# Appendix A. Constant state densities in the work-function rule for a binary alloy

## A.1 Premises and conventions

An alloy $A_xB_{1-x}$ contains the atomic fraction $x$ of component A, with $0<x<1$. The pure components have the work functions $\Phi_A$ and $\Phi_B$, labelled so that $\Delta=\Phi_A-\Phi_B$ is positive. Energies are counted upward from the vacuum level, so the Fermi levels of the pure components lie at $-\Phi_A$ and $-\Phi_B$, and that of the alloy lies at $-\Phi$.

The function $g_i(\varepsilon)$, with $i=A,B$, is the number of states per atom and unit energy, summed over both spins, at the energy $\varepsilon$ above the Fermi level of pure component $i$. Written without an argument, $g_i$ means $g_i(0)$. Both functions are taken to be positive at all energies between the two pure Fermi levels.

The density-of-states rule rests on four premises.

1. **Rigid bands.** Each atom contributes the state density of its pure component, at an unchanged position relative to the vacuum level. Neither the transferred charge nor the surface shifts or deforms these densities, and the surface has the composition of the bulk.
2. **Equilibrium at zero temperature.** All states are filled up to one common Fermi level and are empty above it.
3. **Neutrality.** The electrons gained by one component are those lost by the other.
4. **Constant state densities.** Each $g_i(\varepsilon)$ equals its value $g_i$ at the pure Fermi level.

We keep the first three premises throughout and drop the fourth.

## A.2 Where the assumption enters

On alloying, the Fermi level moves relative to the bands of component $i$ by $u_i=\Phi_i-\Phi$. By premises 1 and 2, an atom of that component gains

$$
q_i=\int_0^{u_i} g_i(\varepsilon)\,d\varepsilon \tag{A1}
$$

electrons, a negative $q_i$ being a loss. We call the interval between $0$ and $u_i$ the window of component $i$. Premise 3 requires

$$
x\,q_A+(1-x)\,q_B=0. \tag{A2}
$$

The left side decreases strictly with $\Phi$. It is positive at $\Phi=\Phi_B$ and negative at $\Phi=\Phi_A$, so there is one root between these values. At the root $u_A>0$ and $u_B<0$: electrons pass from B to A.

Let $\bar g_i=q_i/u_i$ be the mean state density over the window. Equation (A2) then reads $x\bar g_A(\Phi_A-\Phi)+(1-x)\bar g_B(\Phi_B-\Phi)=0$, or

$$
\Phi=\frac{x\bar g_A\Phi_A+(1-x)\bar g_B\Phi_B}{x\bar g_A+(1-x)\bar g_B}. \tag{A3}
$$

We define the bowing as the excess over the linear rule, $b=\Phi-x\Phi_A-(1-x)\Phi_B$. Subtraction gives

$$
b=\frac{x(1-x)\,\Delta\,(\bar g_A-\bar g_B)}{x\bar g_A+(1-x)\bar g_B}. \tag{A4}
$$

Premise 4 has not been used so far, and (A3) is an implicit equation, because the windows depend on $\Phi$. The premise enters in one step, the replacement of $\bar g_i$ by $g_i$. With the abbreviations

$$
G=xg_A+(1-x)g_B,\qquad w=\frac{xg_A}{G},
$$

this replacement yields the density-of-states rule and its bowing:

$$
\Phi_0=\frac{xg_A\Phi_A+(1-x)g_B\Phi_B}{G}=\Phi_B+w\Delta, \tag{A5}
$$

$$
b_0=(w-x)\Delta=\frac{x(1-x)\,\Delta\,(g_A-g_B)}{G}. \tag{A6}
$$

The corresponding shifts of the Fermi level are

$$
u_A^{0}=(1-w)\Delta,\qquad u_B^{0}=-w\Delta. \tag{A7}
$$

The component with the smaller weight thus has the wider window. In a dilute alloy the window of the solute approaches the full width $\Delta$, and premise 4 requires the solute's state density to be constant over that whole range.

## A.3 The first correction

Let each $g_i(\varepsilon)$ be twice continuously differentiable in its window, and let $s_i=g_i'(0)/g_i$ be its logarithmic slope at the pure Fermi level. Equation (A1) becomes

$$
q_i=g_i\left(u_i+\tfrac12 s_iu_i^2\right)+O(u_i^3).
$$

Write $\Phi=\Phi_0+\delta$, so that $u_i=u_i^0-\delta$, and divide (A2) by $G$. By (A7) the terms linear in the shifts combine to $wu_A+(1-w)u_B=-\delta$. Since $|u_i|\le\Delta$, neutrality takes the form

$$
\delta=\tfrac12\left[w\,s_Au_A^2+(1-w)\,s_Bu_B^2\right]+O(\Delta^3), \tag{A8}
$$

where orders refer to small $\Delta$ at fixed band shapes. The correction is therefore of order $\Delta^2$, and replacing $u_i$ by $u_i^0$ on the right changes it at order $\Delta^3$. The first correction is

$$
\boxed{\;\delta_1=\tfrac12\,\Delta^2\,w(1-w)\left[(1-w)\,s_A+w\,s_B\right]\;} \tag{A9}
$$

It vanishes for both pure components and adds directly to the bowing.

A negative slope of either state density lowers the work function. If $s_A<0$, component A offers fewer empty states above its Fermi level than premise 4 allows it. If $s_B<0$, component B holds more electrons below its Fermi level. In both cases the common Fermi level settles higher.

The two slopes act most strongly at different compositions. The term in $s_A$ is proportional to $w(1-w)^2$, which has its maximum $4/27$ at $w=1/3$. Its extreme value and the composition at which it is reached are

$$
\delta_1^{*}=\frac{2}{27}\,s_A\Delta^2,\qquad x^{*}=\frac{g_B}{2g_A+g_B}. \tag{A10}
$$

The term in $s_B$ is proportional to $w^2(1-w)$ and peaks at $w=2/3$.

For $g_A\ne g_B$, the identity $w(1-w)=x(1-x)g_Ag_B/G^2$ gives the correction relative to the bowing of the rule:

$$
\frac{\delta_1}{b_0}=\frac{\Delta\,g_Ag_B\left[(1-w)s_A+ws_B\right]}{2G\,(g_A-g_B)}. \tag{A11}
$$

The factor $x(1-x)$ has cancelled, so dilution does not in general make the relative correction vanish. For $g_A=g_B$ the rule predicts no bowing, and $\delta_1$ is the leading term of $b$.

## A.4 Summation for linear state densities

If both state densities are linear across their windows, (A8) has no remainder. Inserting $u_i=u_i^0-\delta$ turns it into the quadratic equation

$$
\delta_1-(1+p)\,\delta+\tfrac12 r\,\delta^2=0, \tag{A12}
$$

with

$$
p=w(1-w)\,\Delta\,(s_A-s_B),\qquad r=ws_A+(1-w)s_B.
$$

The left side of (A12) is the left side of (A2) divided by $G$, so it must decrease with $\delta$ at the physical root. This selects

$$
\delta=\frac{2\delta_1}{1+p+\sqrt{(1+p)^2-2r\delta_1}}. \tag{A13}
$$

Expansion gives $\delta=\delta_1(1-p)+O(\Delta^4)$. For linear state densities, the term after the first correction is thus smaller than $\delta_1$ by the factor $|p|$, which cannot exceed $\Delta\,|s_A-s_B|/4$.

## A.5 Size of the correction in a model of Ni–Ti

Let A be nickel and B a model component that stands for titanium. Two compiled values are used for nickel: the polycrystalline work function $\Phi_A=$ 5.02 eV (Tran 2019) and the spin moment of 0.57 $\mu_B$ per atom (Ekholm 2018). For B we assume a work function of 4.3 eV and a constant state density of 1.0 eV$^{-1}$ per atom, so that $s_B=0$ and $\Delta=$ 0.72 eV.

We model the nickel states as a flat band of assumed density $g_s=$ 0.3 eV$^{-1}$ and a narrow band of assumed density $g_d=$ 1.5 eV$^{-1}$ at the Fermi level. The narrow band is assumed to fall linearly to zero at an upper edge $\varepsilon=W$:

$$
g_A(\varepsilon)=g_s+g_d\left(1-\frac{\varepsilon}{W}\right),\qquad 0\le\varepsilon\le W. \tag{A14}
$$

To fix $W$, we assume that the empty states of the narrow band all have one spin direction, that each contributes one Bohr magneton, and that the flat band carries no moment. The narrow band then has $n_h=$ 0.57 holes per atom. By premise 1 its position, including its spin splitting, stays fixed on alloying. All results below depend on these assumptions and are results of the model.

The area of the triangle in (A14) is $n_h=g_dW/2$. Hence

$$
g_A=g_s+g_d,\qquad W=\frac{2n_h}{g_d},\qquad s_A=-\frac{g_d}{g_AW},
$$

which gives $g_A=$ 1.8 eV$^{-1}$, $W=$ 0.76 eV and $s_A=$ −1.10 eV$^{-1}$. Because $\Delta<W$, the nickel window stays below the band edge at every composition, and (A13) solves the model without further approximation. The table compares the rule, (A5) and (A6), with the first correction (A9) and the full correction (A13).

| Ni fraction $x$ | $w$ | $\Phi_0$ (eV) | $b_0$ (meV) | $\delta_1$ (meV) | $\delta$ (meV) | $b_0+\delta$ (meV) |
|---|---|---|---|---|---|---|
| 0.10 | 0.167 | 4.420 | 48.0 | -32.9 | -37.1 | 10.9 |
| 0.25 | 0.375 | 4.570 | 90.0 | -41.6 | -51.8 | 38.2 |
| 0.50 | 0.643 | 4.763 | 102.9 | -23.3 | -28.8 | 74.0 |
| 0.75 | 0.844 | 4.907 | 67.5 | -5.9 | -6.6 | 60.9 |

By (A10), the first correction reaches its extreme value of -42.1 meV at $x^*=$ 0.22, on the titanium-rich side. At the four tabulated compositions it accounts for between 80 and 89 percent of the full correction. For the equiatomic alloy $p=$ −0.18, and the next approximation, $\delta_1(1-p)$, gives -27.5 meV against the full value of -28.8 meV.

In the equiatomic alloy the full correction lowers the work function by 0.61 percent but removes 28 percent of the bowing. At $x=$ 0.10 it removes 77 percent of the bowing.

The dilute limit shows why the titanium-rich side is so sensitive. For $x\to0$ the nickel window has the width $\Delta$, and (A3) gives the initial slope

$$
\left.\frac{d\Phi}{dx}\right|_{x=0}=\frac{\bar g_A}{g_B}\,\Delta,\qquad \bar g_A=g_A\left(1+\tfrac12 s_A\Delta\right). \tag{A15}
$$

The mean density is $\bar g_A=$ 1.09 eV$^{-1}$, much closer to $g_B$ than $g_A$ is. The initial slope is therefore 0.784 eV, where the rule gives 1.30 eV and linear interpolation gives 0.72 eV. This $\bar g_A$ is the smallest value that the mean takes at any composition, and it still exceeds $g_B$, so by (A4) the bowing remains positive throughout. If $g_B$ lay between this mean and $g_A$, the rule would give the wrong sign of the bowing at small $x$.

A slope in the state density of B adds the second term of (A9). For an assumed $s_B=\pm$ 0.5 eV$^{-1}$ this term is $\pm$ 3.0 meV at $x=$ 0.10 and $\pm$ 19.1 meV at $x=$ 0.50. In the equiatomic alloy the two terms cancel for $s_B=-(1-w)s_A/w=$ 0.61 eV$^{-1}$. For the assumed slopes, the magnitude of the second term is less than a fifth of that of the nickel term at the lower nickel fraction and more than half of it at equal fractions, and $\delta_1$ remains negative at both compositions.

## A.6 A bound independent of the shape of the narrow band

Part of the correction follows from the number of holes alone. Keep $g_B(\varepsilon)$ constant and keep the flat band, but let the narrow band have any non-negative density that equals $g_d$ at the Fermi level and encloses $n_h$ empty states. It cannot accept more than $n_h$ electrons, so $q_A\le n_h+g_su_A$. With $u_A=\Delta-(\Phi-\Phi_B)$, equation (A2) gives

$$
(1-x)\,g_B\,(\Phi-\Phi_B)\le x\left[n_h+g_s\Delta-g_s(\Phi-\Phi_B)\right],
$$

and therefore

$$
\Phi\le\Phi_{\max}=\Phi_B+\frac{x\,(n_h+g_s\Delta)}{xg_s+(1-x)g_B}. \tag{A16}
$$

The rule places $g_d(1-w)\Delta$ electrons in the narrow band, and $\Phi_0$ violates (A16) when this number exceeds $n_h$. In the dilute limit the number is $g_d\Delta=$ 1.08, which is larger than $n_h$. The violation therefore occurs for all nickel fractions below

$$
x_c=\frac{g_B\,(g_d\Delta-n_h)}{g_B\,(g_d\Delta-n_h)+g_An_h}, \tag{A17}
$$

which is 0.33 in the model.

A rectangular band of height $g_d$, ending at $\varepsilon=n_h/g_d$, attains the bound. For $x\ge x_c$ its edge does not lie inside the window and $\Phi=\Phi_0$; for $x<x_c$ the band is full and $\Phi=\Phi_{\max}$. Its slope at the Fermi level is zero, so (A9) gives no correction in either range. Below $x_c$ the step lies inside the window and breaks the differentiability on which (A9) rests.

At $x=$ 0.10 the bound requires the work function to lie at least 35.5 meV below the value given by the rule, whatever the shape of the narrow band. The triangular band (A14) lowers it by 37.1 meV. At this composition the finite number of holes thus accounts for 96 percent of the full correction.

The bound (A16) limits the bowing on the titanium-rich side, as the plot of $b$ against $x$ shows for two shapes of the narrow band with the same $n_h=$ 0.57 holes per atom, at $\Delta=$ 0.72 eV, $g_A=$ 1.8 eV$^{-1}$ and constant $g_B=$ 1.0 eV$^{-1}$. The rectangular band follows the rule above $x_c=$ 0.33 and the bound below it, and at small $x$ it nearly coincides with the triangular band, far below $b_0$. The triangular band lies below the rule at every alloy composition, and its first correction (A9) recovers most of the difference.

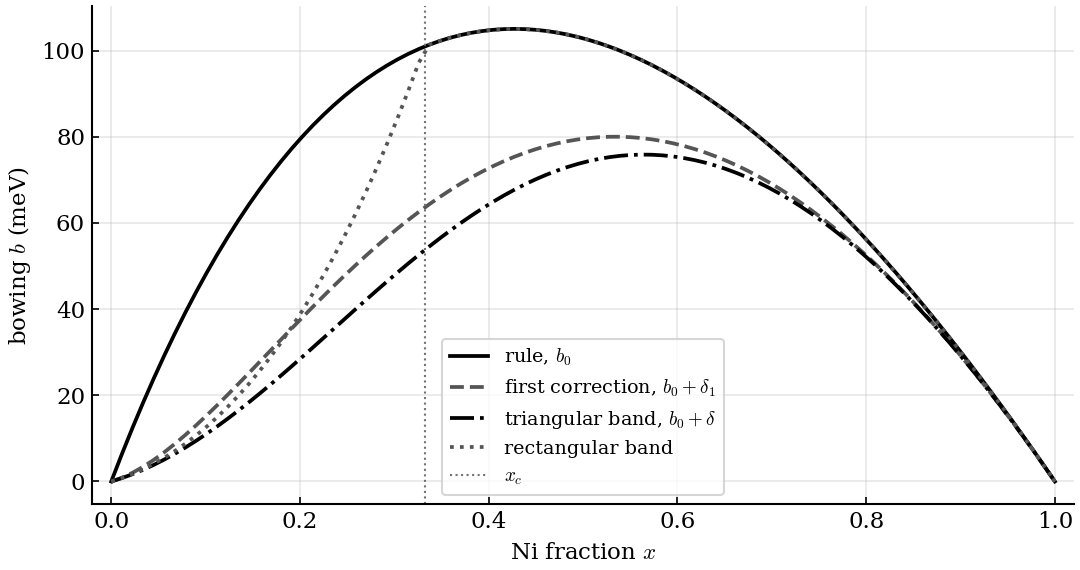

